Dear colleague,

In the rigid-wall model, a chiral domain wall in your Pt/Cu/GdCo film, driven by a damping-like spin-orbit torque, moves at the steady speed
\begin{equation}
v=\frac{\pi\Delta|M|/2}{\sqrt{(q/B_D)^2+(d/B_C)^2}},\qquad q=\alpha_1s_1+\alpha_2s_2 .
\label{main}
\end{equation}
Here $\Delta$ is the wall-width parameter, $M$ the net magnetisation, $d$ the net spin density, $q$ the dissipation density, $B_D$ the damping-like field and $B_C$ the chiral field. At $d=0$ with $M\neq0$ the speed is $\pi\Delta|M|B_D/(2q)$. It is then linear in $B_D$, and wall tilting causes no saturation. I derive the result first from an action with two coordinates, and then from the local torque equation without prescribing the perturbed wall shape.

\section*{Conventions and premises}

The current and the wall normal lie along $x$, the film normal along $z$, and the injected spin polarisation is $\mathbf p=\hat{\mathbf y}$. Nothing varies along $y$ or $z$. A prime means $\partial/\partial x$, a dot means $\partial/\partial t$.

Sublattice 1 stands for cobalt and sublattice 2 for gadolinium. Each has a magnetisation $M_i>0$, a unit vector $\mathbf m_i$, a damping constant $\alpha_i>0$ and a spin density
\begin{equation}
s_i=\frac{M_i}{\gamma_i},\qquad \gamma_i=\frac{g_i\mu_B}{\hbar}>0 .
\end{equation}
The exchange between the sublattices is taken as stiff enough to hold $\mathbf m_1=\mathbf n$ and $\mathbf m_2=-\mathbf n$. The net quantities $M=M_1-M_2$ and $d=s_1-s_2$ may have either sign. Because $g_1\neq g_2$, they vanish at different compositions.

The damping-like torque density on sublattice $i$ is $\tau_i\,\mathbf m_i\times(\mathbf p\times\mathbf m_i)$. It is even in $\mathbf m_i$, so the two contributions add to a total strength $\tau=\tau_1+\tau_2$, taken positive. The energy density is
\begin{equation}
w=A|\mathbf n'|^2+K(1-n_z^2)-D\,(n_zn_x'-n_xn_z'),
\label{energy}
\end{equation}
with exchange stiffness $A$, effective perpendicular anisotropy $K$ and chiral exchange $D$, all positive. The two fields in Eq.~\eqref{main} are defined by
\begin{equation}
B_D=\frac{\tau}{|M|},\qquad B_C=\frac{D}{\Delta|M|},\qquad \Delta=\sqrt{A/K}.
\label{fields}
\end{equation}
They require $M\neq0$. In terms of $\tau$ and $D$ the result reads
\begin{equation}
v=\frac{\pi\Delta/2}{\sqrt{(q/\tau)^2+(d\Delta/D)^2}},
\label{density}
\end{equation}
which also holds at $M=0$. The model contains no applied field, field-like torque, in-plane anisotropy, pinning or thermal noise.

I write $\mathbf n=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$. For $D=\tau=0$ a static wall centred at $X$, up on the left and down on the right, has
\begin{equation}
\cos\theta=-\tanh\frac{x-X}{\Delta},\qquad \sin\theta=\operatorname{sech}\frac{x-X}{\Delta},\qquad \theta'=\frac{\sin\theta}{\Delta},
\label{profile}
\end{equation}
and any uniform $\varphi$. The angle $\varphi=0$ is a N\'eel wall.

\section*{First derivation: action and dissipation}

Let the wall keep the shape \eqref{profile} and let $X(t)$ and $\varphi(t)$ be its two coordinates. All quantities below are per unit wall area.

\textbf{Kinetic term.} With the sign convention $\gamma_i>0$, the spin part of the Lagrangian is $-\sum_i s_i\int\dot\varphi_i\cos\theta_i\,dx$. Since $\cos\theta_2=-\cos\theta_1$ and $\dot\varphi_2=\dot\varphi_1$, the sublattices subtract:
\begin{equation}
-d\,\dot\varphi\int\cos\theta\,dx=d\,\dot\varphi\int\tanh\frac{x-X}{\Delta}\,dx=-2d\,X\dot\varphi .
\end{equation}
The integration interval is symmetric about $x=0$, and its ends are taken far from the wall.

\textbf{Energy.} For uniform $\varphi$, $n_zn_x'-n_xn_z'=\theta'\cos\varphi$. As $\theta$ runs from $0$ to $\pi$, the chiral energy is $-\pi D\cos\varphi$. The exchange and anisotropy energies depend on neither coordinate, so
\begin{equation}
L=-2d\,X\dot\varphi+\pi D\cos\varphi .
\end{equation}

\textbf{Dissipation.} The Rayleigh function is a sum of squares, so here the sublattices add:
\begin{equation}
\mathcal R=\frac q2\int\left(\dot\theta^2+\sin^2\theta\,\dot\varphi^2\right)dx
=q\left(\frac{\dot X^2}{\Delta}+\Delta\,\dot\varphi^2\right),
\end{equation}
where $\dot\theta=-\dot X\sin\theta/\Delta$ and $\int\sin^2\theta\,dx=2\Delta$.

\textbf{Drive.} The torque acts like a field term $\tau\,\mathbf n\times\mathbf p$, whose virtual work is $\tau\int(\mathbf n\times\mathbf p)\cdot\delta\mathbf n\,dx$. Its components along the unit vectors of increasing $\theta$ and $\varphi$ are $-\tau\cos\varphi$ and $\tau\cos\theta\sin\varphi$. With $\partial\theta/\partial X=-\sin\theta/\Delta$ and $\int\sin\theta\,dx=\pi\Delta$, the generalised forces are
\begin{equation}
Q_X=\pi\tau\cos\varphi,\qquad
Q_\varphi=\tau\sin\varphi\int\sin\theta\cos\theta\,dx=0 .
\end{equation}
The second integral vanishes because its integrand is odd about the wall centre.

\textbf{Equations of motion.} For each coordinate $\xi$, Lagrange's equation with dissipation is $\frac{d}{dt}\frac{\partial L}{\partial\dot\xi}-\frac{\partial L}{\partial\xi}+\frac{\partial\mathcal R}{\partial\dot\xi}=Q_\xi$. It gives
\begin{align}
2d\,\dot\varphi+\frac{2q}{\Delta}\dot X&=\pi\tau\cos\varphi,\label{eqX}\\
-2d\,\dot X+2q\Delta\,\dot\varphi&=-\pi D\sin\varphi .\label{eqphi}
\end{align}
Eliminating $\dot X$ leaves
\begin{equation}
\dot\varphi=\frac{\pi\,(d\Delta\tau\cos\varphi-qD\sin\varphi)}{2\Delta(q^2+d^2)} .
\label{relax}
\end{equation}
Define $\varphi_s$ between $-\pi/2$ and $\pi/2$ by
\begin{equation}
\tan\varphi_s=\frac{d\Delta\tau}{qD}=\frac{d\,B_D}{q\,B_C}.
\label{tilt}
\end{equation}
The right side of Eq.~\eqref{relax} is then a negative constant times $\sin(\varphi-\varphi_s)$. A wall that starts at $\varphi=0$ therefore relaxes to $\varphi_s$, where $\cos\varphi_s>0$.

In the steady state $\dot\varphi=0$ and $\dot X=v$, so Eqs.~\eqref{eqX} and \eqref{eqphi} become
\begin{equation}
\cos\varphi_s=\frac{2qv}{\pi\Delta\tau},\qquad \sin\varphi_s=\frac{2dv}{\pi D}.
\label{pair}
\end{equation}
Squaring and adding gives
\begin{equation}
1=\left(\frac{2v}{\pi\Delta}\right)^2\left[\left(\frac q\tau\right)^2+\left(\frac{d\Delta}{D}\right)^2\right].
\end{equation}
The positive root is Eq.~\eqref{density}, and the definitions \eqref{fields} turn it into Eq.~\eqref{main}.

\section*{Second derivation: solvability of the local torque equation}

Now start from the equation of motion of each sublattice,
\begin{equation}
s_i\dot{\mathbf m}_i=-M_i\,\mathbf m_i\times\mathbf B_i+\alpha_is_i\,\mathbf m_i\times\dot{\mathbf m}_i+\tau_i\,\mathbf m_i\times(\mathbf p\times\mathbf m_i),
\end{equation}
where $\mathbf B_i$ is the effective field. The torques that the sublattices exert on each other are equal and opposite and cancel in the sum. With $\mathbf m_1=-\mathbf m_2=\mathbf n$ the sum is
\begin{equation}
d\,\dot{\mathbf n}=-\mathbf n\times\mathbf H+q\,\mathbf n\times\dot{\mathbf n},\qquad
\mathbf H=-\frac{\delta}{\delta\mathbf n}\int w\,dx+\tau\,\mathbf n\times\mathbf p .
\end{equation}
Its components along increasing $\theta$ and $\varphi$ can be arranged as
\begin{equation}
q\,\dot\theta=H_\theta+d\sin\theta\,\dot\varphi,\qquad
q\sin\theta\,\dot\varphi=H_\varphi-d\,\dot\theta .
\label{local}
\end{equation}
Varying Eq.~\eqref{energy} gives
\begin{align}
H_\theta&=2\left[A\theta''-(K+A\varphi'^2)\sin\theta\cos\theta+D\sin^2\theta\sin\varphi\,\varphi'\right]-\tau\cos\varphi,\\
H_\varphi&=2\left[\frac{A}{\sin\theta}(\sin^2\theta\,\varphi')'-D\sin\theta\sin\varphi\,\theta'\right]+\tau\cos\theta\sin\varphi .
\end{align}

\textbf{Expansion.} Treat $\tau/K$, $D/(K\Delta)$, $qv/(K\Delta)$ and $dv/(K\Delta)$ as first-order small quantities. At zeroth order the wall is the profile \eqref{profile} with a uniform but undetermined angle $\varphi_0$. Let $\zeta=(x-vt)/\Delta$ and allow first-order deflections $a(\zeta)$ along increasing $\theta$ and $u(\zeta)$ along increasing $\varphi$:
\begin{equation}
\theta=\theta_0+a,\qquad \varphi=\varphi_0+\frac{u}{\sin\theta_0},\qquad \sin\theta_0=\operatorname{sech}\zeta .
\end{equation}
Both deflections must stay bounded far from the wall. Since $\cos2\theta_0=1-2\operatorname{sech}^2\zeta$, half the exchange and anisotropy terms reduce to $-K\mathcal La$ and $-K\mathcal Lu$ with the same operator
\begin{equation}
\mathcal L=-\frac{d^2}{d\zeta^2}+1-2\operatorname{sech}^2\zeta .
\end{equation}
The terms with $\dot\varphi$, and the $D$ term in $H_\theta$, are of second order. With $\dot\theta=-v\operatorname{sech}\zeta/\Delta$ to first order, half of Eq.~\eqref{local} becomes
\begin{align}
K\mathcal L\,a&=\frac{qv}{2\Delta}\operatorname{sech}\zeta-\frac{\tau}{2}\cos\varphi_0,\label{La}\\
K\mathcal L\,u&=\frac{dv}{2\Delta}\operatorname{sech}\zeta-\frac{D}{\Delta}\sin\varphi_0\operatorname{sech}^2\zeta-\frac{\tau}{2}\sin\varphi_0\tanh\zeta .\label{Lu}
\end{align}

\textbf{Solvability.} Direct differentiation shows $\mathcal L\operatorname{sech}\zeta=0$. Multiply each equation by $\operatorname{sech}\zeta$ and integrate over all $\zeta$. Two integrations by parts move $\mathcal L$ onto $\operatorname{sech}\zeta$, and the boundary terms vanish for bounded deflections. Both left sides are therefore zero. The integrals needed on the right are
\begin{equation}
\int\operatorname{sech}\zeta\,d\zeta=\pi,\qquad \int\operatorname{sech}^2\zeta\,d\zeta=2,\qquad \int\operatorname{sech}^3\zeta\,d\zeta=\frac\pi2 ,
\end{equation}
and the $\tanh\zeta$ term drops out by parity. The conditions are
\begin{equation}
\frac{2qv}{\Delta}=\pi\tau\cos\varphi_0,\qquad 2dv=\pi D\sin\varphi_0 .
\end{equation}
Each fixes one component of a unit vector in the film plane, so their squares again sum to one. This yields Eq.~\eqref{density}, and hence Eq.~\eqref{main}, as the leading-order speed of a wall whose shape is free to respond.

\section*{What each route assumes}

Both routes assume antiparallel sublattices, the energy \eqref{energy}, the stated form of the torque and a straight wall.

The first route also assumes that the wall keeps the profile \eqref{profile} with fixed $\Delta$ and uniform $\varphi$. Given that, its algebra requires no small ratio of $\tau$ or $D/\Delta$ to $K$. It covers time-dependent motion and shows that the tilted steady state is reached from a N\'eel wall. It does not test whether the profile satisfies the local equation.

The second route lets the profile deform and obtains the rigid wall as its zeroth order. The price is the set of small ratios named above. It also assumes steady motion from the outset, so it does not establish stability.

\section*{Consequences for your film}

The following numbers belong to a model film; none is a measured property of your stack. Assumed parameters are $A=$ 5 × 10⁻¹² J/m, $K=$ 5 × 10⁴ J/m$^3$, $M_1=$ 5 × 10⁵ A/m, $M_2=$ 4.2 × 10⁵ A/m, $g_1=$ 2.2, $g_2=$ 2.0, $\alpha_1=$ 0.02, $\alpha_2=$ 0.01 and $B_D=$ 0.02 T. The copper layer enters through a reduction of $B_C$ from an assumed 0.18 T to an assumed 0.06 T, with all other parameters held fixed. It follows that $\Delta=$ 10 nm, $d=$ 1.96 × 10⁻⁷ J\,s/m$^3$ and $q=$ 7.56 × 10⁻⁸ J\,s/m$^3$.

For comparison, a spin-compensated film has $M_2$ changed to 4.55 × 10⁵ A/m, so that $d=0$, while $\tau$ and the reduced $D$ are kept. Its net magnetisation is 4.55 × 10⁴ A/m.

\begin{center}
\begin{tabular}{lccc}
Model film & tilt $\varphi_s$ (degrees) & $v$ at $\tau$ (m/s) & $v$ at doubled $\tau$ (m/s)\\
\hline
$d>0$, full $D$ & 16.1 & 320 & 576\\
$d>0$, reduced $D$ & 40.9 & 251 & 332\\
$d=0$, reduced $D$ & 0 & 324 & 648
\end{tabular}
\end{center}

For the film with $d>0$ and reduced $D$ at the drive $\tau$, the ratios treated as small in the second derivation are $\tau/K=$ 0.032, $D/(K\Delta)=$ 0.096, $qv/(K\Delta)=$ 0.038 and $dv/(K\Delta)=$ 0.099.

For $d\neq0$ and growing drive, the tilt approaches a right angle and the speed approaches
\begin{equation}
v_{\max}=\frac{\pi\Delta|M|B_C}{2|d|}=\frac{\pi D}{2|d|},
\end{equation}
which is 384 m/s for the film with reduced $D$ and 1150 m/s for the one with full $D$. At $d=0$ this ceiling is absent, $\varphi_s=0$, and doubling $\tau$ doubles $v$. The speed there does not depend on $D$, as long as $D>0$ selects the N\'eel wall.

The steady speed $v$ is plotted against the torque strength $\tau$ for the three model films, with $\Delta=$ 10 nm and each film's $d$, $q$ and $D$ held fixed; the full and reduced $D$ are 1.44 × 10⁻⁴ J/m$^2$ and 4.80 × 10⁻⁵ J/m$^2$. The three curves nearly coincide at weak drive. At stronger drive the two with $d>0$ bend towards their ceilings $v_{\max}$ (horizontal lines), the one with reduced $D$ first, while the spin-compensated film continues along a straight line.

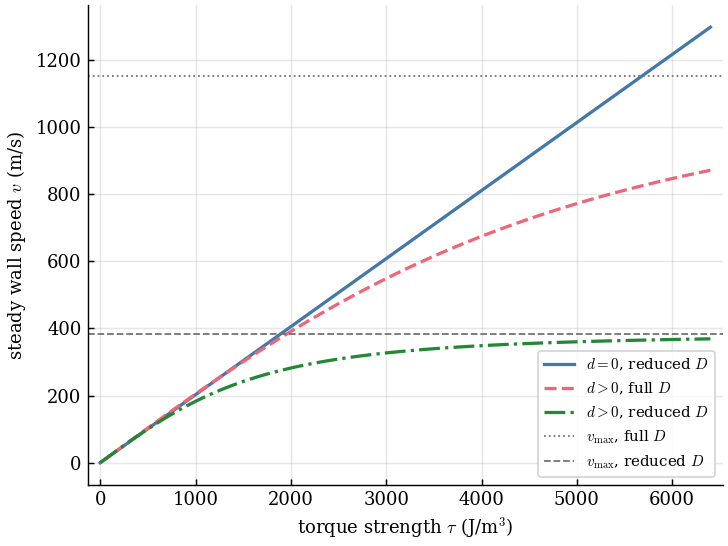

The copper series can be analysed through
\begin{equation}
\frac1{v^2}=\left(\frac{2q}{\pi\Delta\tau}\right)^2+\left(\frac{2d}{\pi D}\right)^2 .
\end{equation}
If $\tau$ is proportional to the current density $J$, a plot of $1/v^2$ against $1/J^2$ is a straight line. Its intercept measures $|d|/D$. Its slope measures $qJ/(\Delta\tau)$. A copper layer that lowers $D$ alone raises the intercept for $d\neq0$ and leaves the slope unchanged; one that also lowers $\tau/J$ raises the slope as well.

Finally, replacing $\mathbf n$ by $-\mathbf n$ turns the up-down wall into a down-up wall and is equivalent to $d\to-d$ in the equation of motion. Since $v$ is even in $d$, both walls of a stored domain move in the same direction at the same steady speed, and the domain keeps its length.